# One boson for two transitions, compared with a plasmon pole

A plasmon-pole model replaces a spectrum of excitations by one pole, chosen to give the correct static response and the correct high-frequency tail. Compressing the bosons of the random-phase approximation (RPA) can also leave a single pole, but a projection chooses it.

The smallest example is a model with two particle-hole pairs, with gaps $D_1$ and $D_2$, that couple equally to one density-fitting function. Their polarizability on the imaginary axis is

$$|\Pi(iu)|=2g^2\left[\frac{D_1}{D_1^2+u^2}+\frac{D_2}{D_2^2+u^2}\right],$$

where $g^2$ is the total squared coupling. Projection keeps only the combination of pairs that carries charge. Its gap is the mean $d=(D_1+D_2)/2$, and the bracket becomes $2d/(d^2+u^2)$. The map shows the resulting change.

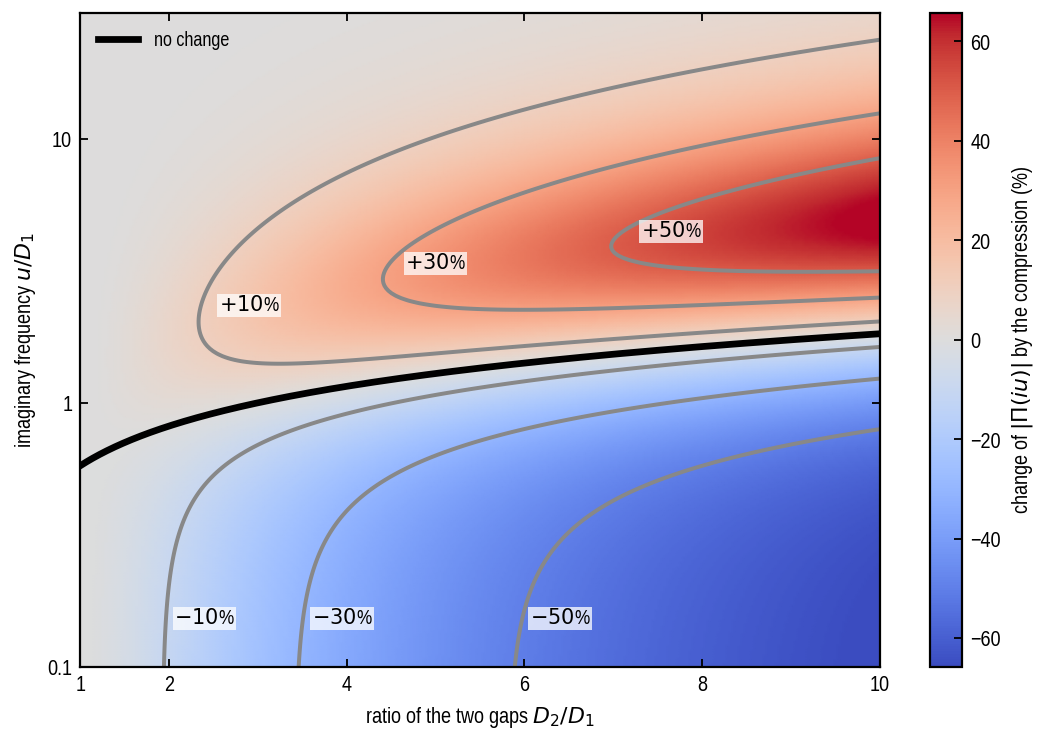

## What carries over

Both one-pole forms have the exact tail, $4g^2d/u^2$. On the map, this is the fading of the colour towards the top, which takes longer when the gaps are far apart. Both forms are also exact at the left edge, where the two gaps coincide.

## What changes at the bottom

To match the static response as well, a plasmon pole applied to $\Pi$ must have the form

$$|\Pi_{\rm pp}(iu)|=\frac{4g^2d}{D_1D_2+u^2}.$$

It sits at the geometric mean of the gaps, whereas the compressed boson sits at the arithmetic mean. The compressed static response is therefore too small by the factor $D_1D_2/d^2$. For a gap ratio of 4 this factor is $4/2.5^2=0.64$; find the place on the lower edge of the map and check between which two contours it falls. The plasmon pole has no error in this limit.

## What changes in the middle

The plasmon pole pays for its static limit at intermediate frequencies. Its relative error is

$$\frac{|\Pi_{\rm pp}|}{|\Pi|}-1=\frac{u^2(D_2-D_1)^2}{(D_1D_2+u^2)^2},$$

which is never negative and peaks at $u=\sqrt{D_1D_2}$. For a gap ratio of 10, the peak lies at $u\approx3.2\,D_1$ and reaches $81/40$, an excess of about 200%.

Now go to the same height on the right edge of the map. A grey contour ends there, and its label gives the excess of the compressed boson. The plasmon pole's excess is about four times that number. With one pole and a fixed tail, repairing the static limit has made the middle much worse.

## Why the compressed error has two signs

Compression averages the gaps first and evaluates the response afterwards; the full RPA evaluates first and averages afterwards. The difference is decided by the curvature of

$$f(D)=\frac{D}{D^2+u^2}$$

as a function of the gap. At $u=0$ this is $1/D$, which is convex, so averaging first loses response. At finite $u$, the function is convex only for $D>\sqrt3\,u$ and concave below.

Follow the black line to the left edge, where the gaps are almost equal and only the local curvature matters. The height at which it arrives is the inflection point, expressed as $u/D_1$. For unequal gaps the balance extends over the whole interval between them, and the line rises as $u=\sqrt{D_1D_2/3}$.

This is the picture behind the static bound of the compression: at zero frequency, convexity fixes the sign of the error; at finite imaginary frequency, it no longer does. The signs survive in the induced interaction of this one-channel model, because $|W_c|=|\Pi|/(1+|\Pi|)$ increases with $|\Pi|$, though the relative errors shrink.

## Repair by a second boson

The compression has a way out that a single plasmon pole lacks. Let $L$ be the vector of couplings and $D$ the diagonal matrix of gaps. Adding the direction $D^{-1}L$ to the boson space restores the static limit while keeping the tail. Here, for unequal gaps, the second boson completes the two-pair space, so the whole map would turn neutral. With many pairs, the same enlargement still guarantees the static limit, but not the frequencies in between.